**Office hours: reading a curvature from bonded marks**

**Lecturer:** Here is a silicon pair. The upper wafer is thinned to h₁ = 100 µm and has no carrier; the lower one has h₂ = 775 µm. Both have radius R = 150 mm, were flat at first, and carry patterns with identical design coordinates. At the moment of bonding they shared a curvature K. Along one diameter, the x axis with its origin at the centre, we read the misalignment u: the x position of the lower mark minus that of its upper partner. The readings are made for this exercise and rounded to whole nanometres.

x = −2d: u₁ = −337 nm
x = −d: u₂ = −144 nm
x = 0: u₃ = 38 nm
x = d: u₄ = 214 nm
x = 2d: u₅ = 405 nm

Here d = 70 mm. Each reading has an independent error of zero mean and standard deviation σ = 5 nm, rounding included. Find K.

**Student:** Before that, why should there be any misalignment? Both wafers have the same curvature.

**Lecturer:** Their facing surfaces lie on opposite sides of their own midplanes. Count K as positive when the centre of curvature lies below the pair. The lower wafer's top face is then stretched, and the upper wafer's bottom face is compressed.

**Student:** You can't bend a flat disc into a spherical cap without stretching it.

**Lecturer:** Agreed, so I fix less: each midplane keeps its length along every line from the centre to the edge. Circumferences may change. I also take normals to stay straight and normal, and thicknesses to stay fixed.

Let the interface have radius of curvature ρ = 1/K. The lower midplane has radius ρ − h₂/2, the upper one ρ + h₁/2. A mark at design distance x sits at the angle x divided by its midplane radius. Multiplying by ρ gives its position along the interface:

lower mark: x/(1 − Kh₂/2)
upper mark: x/(1 + Kh₁/2)

Their difference is

u = x K H / [(1 − Kh₂/2)(1 + Kh₁/2)], with H = (h₁ + h₂)/2.

To first order in K, u = K H x. The same holds along every radius, so the lower pattern is magnified relative to the upper one by KH, and the misalignment at the edge is KRH.

**Student:** But "common curvature" is false, then. Your midplanes have different radii.

**Lecturer:** They do. K belongs to the interface, and the midplane curvatures differ from it by terms of order K². Those drop out of the first-order result.

**Student:** And once the pair is released, the misalignment goes away.

**Lecturer:** Not if the bond doesn't slip, which I assume. Points that touch keep touching. A later interface strain e changes u to u(1 + e), and the product ue is of second order in small strains.

**Student:** Fine. I take the last mark and divide: K = u₅/(2dH) = 0.00661 m⁻¹. Done.

**Lecturer:** Now do the same with the first mark.

**Student:** u₁/(−2dH) = 0.00550 m⁻¹. That's a different curvature for the same wafer.

**Lecturer:** You left out a rigid shift t between the wafers. The model is

u = t + m x, with m = KH.

The shift adds t/(2dH) to your first estimate and subtracts it from your second. A small relative rotation moves marks on this diameter along y to first order, so it doesn't enter.

**Student:** Then I fit a line by least squares. The positions sum to zero, so the two conditions separate:

t = (u₁ + u₂ + u₃ + u₄ + u₅)/5
m = (2u₅ + u₄ − u₂ − 2u₁)/(10d)

I get t = 35.2 nm and m = 2.63 ppm. With H = 437.5 µm, K = m/H = 0.00601 m⁻¹. It's positive, so the centre of curvature is below.

The plot below shows the five readings with my fitted line and the two lines behind my one-mark estimates. Those two are forced through u = 0 at the centre, and each meets the mark it was made from but misses the one at the opposite end. The fitted line crosses the centre at u = t instead, with a slope between theirs.

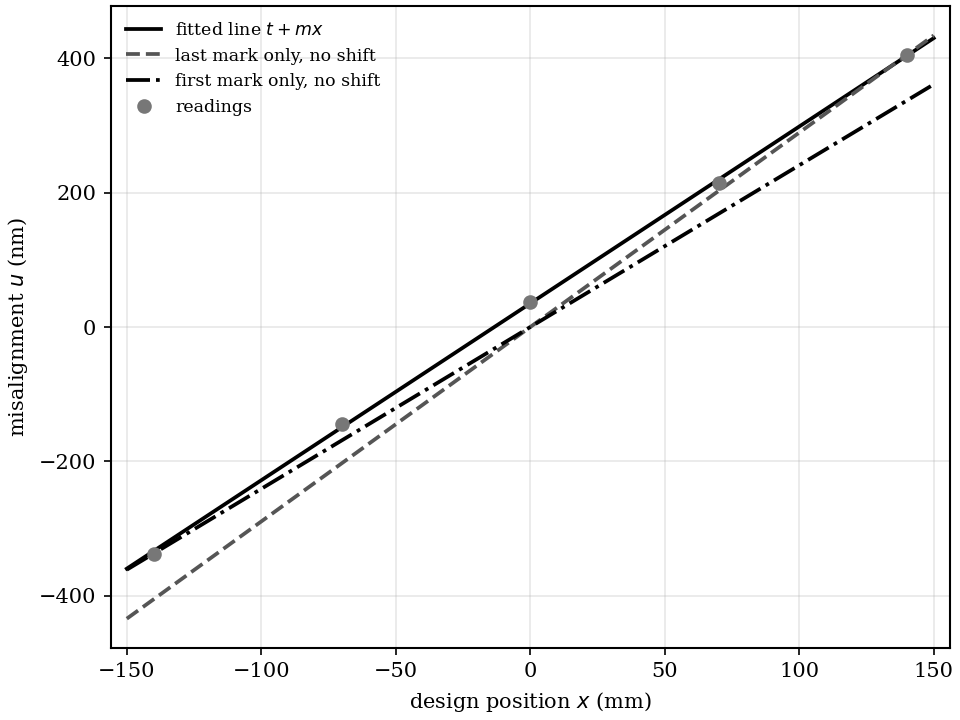

**Lecturer:** Does the line fit?

**Student:** The squared residuals, summed and divided by σ², give 3.1. With five readings and two fitted parameters the expected value is 3. So the data prove it was curvature.

**Lecturer:** They are compatible with a straight line. Suppose the lower wafer was warmer than the upper one by ΔT at contact, each wafer being uniform in temperature and free to expand. What happens to u?

**Student:** The lower pattern is larger by αΔT, so u gains αΔT x. That's another straight line through the centre!

**Lecturer:** Hence the readings fix this sum alone:

m = KH + αΔT.

More marks on the same pair can't separate the two terms. A separate temperature reading can. Ours, also made for the exercise, gives ΔT = 0 with a standard error of 0.01 K, near 293 K. For silicon at that temperature the compiled linear expansion is α = 2.6 ppm/K (Kaye and Laby Online, NPL).

**Student:** So K keeps its value, but its error grows. How do I combine the pieces?

**Lecturer:** Start with the fit. Each reading enters t with weight 1/5, so σ_t = σ/√5. In m the squared weights add up to (4 + 1 + 1 + 4)/(10d)², so

σ_m = σ/(√10 d).

Then differentiate K = (m − αΔT)/H:

δK = [δm − K δH − α δ(ΔT)]/H, with δH = (δh₁ + δh₂)/2.

For independent errors, with α taken as given,

σ_K = √[σ_m² + K²(σ₁² + σ₂²)/4 + α²σ_T²] / H,

where σ₁ and σ₂ are the standard errors of h₁ and h₂, and σ_T is that of ΔT. Take σ₁ = 2 µm and σ₂ = 3 µm, again made for the exercise.

**Student:** Inside the root, before squaring, I have

readings: 0.023 ppm
thicknesses: 0.011 ppm
temperature: 0.026 ppm

The temperature term is the largest. I'd have spent my money on a better microscope.

**Lecturer:** With these data, even perfect readings would leave the larger of those terms in place. State your result.

**Student:** K = 0.00601 ± 0.00008 m⁻¹, and t = 35.2 ± 2.2 nm. The curvature part of the edge misalignment is KRH = 395 nm. For its error I multiply σ_K by RH.

**Lecturer:** That counts the thickness error where it doesn't belong. You divided by H to get K, and now you multiply by the same H.

**Student:** So it cancels: KRH = R(m − αΔT). The error is R√(σ_m² + α²σ_T²) = 5.2 nm, with no thickness in it.

**Lecturer:** Good. One last question: what did thinning the upper wafer do to the run-out?

**Student:** It went down in proportion to h₁, surely.

**Lecturer:** Look at H.

**Student:** It holds the sum. At the same K, two wafers of thickness h₂ would give KRh₂. Ours gives the fraction (h₁ + h₂)/(2h₂) = 0.565 of that. Even with h₁ → 0, half would remain, because the lower wafer's face is still h₂/2 from its midplane.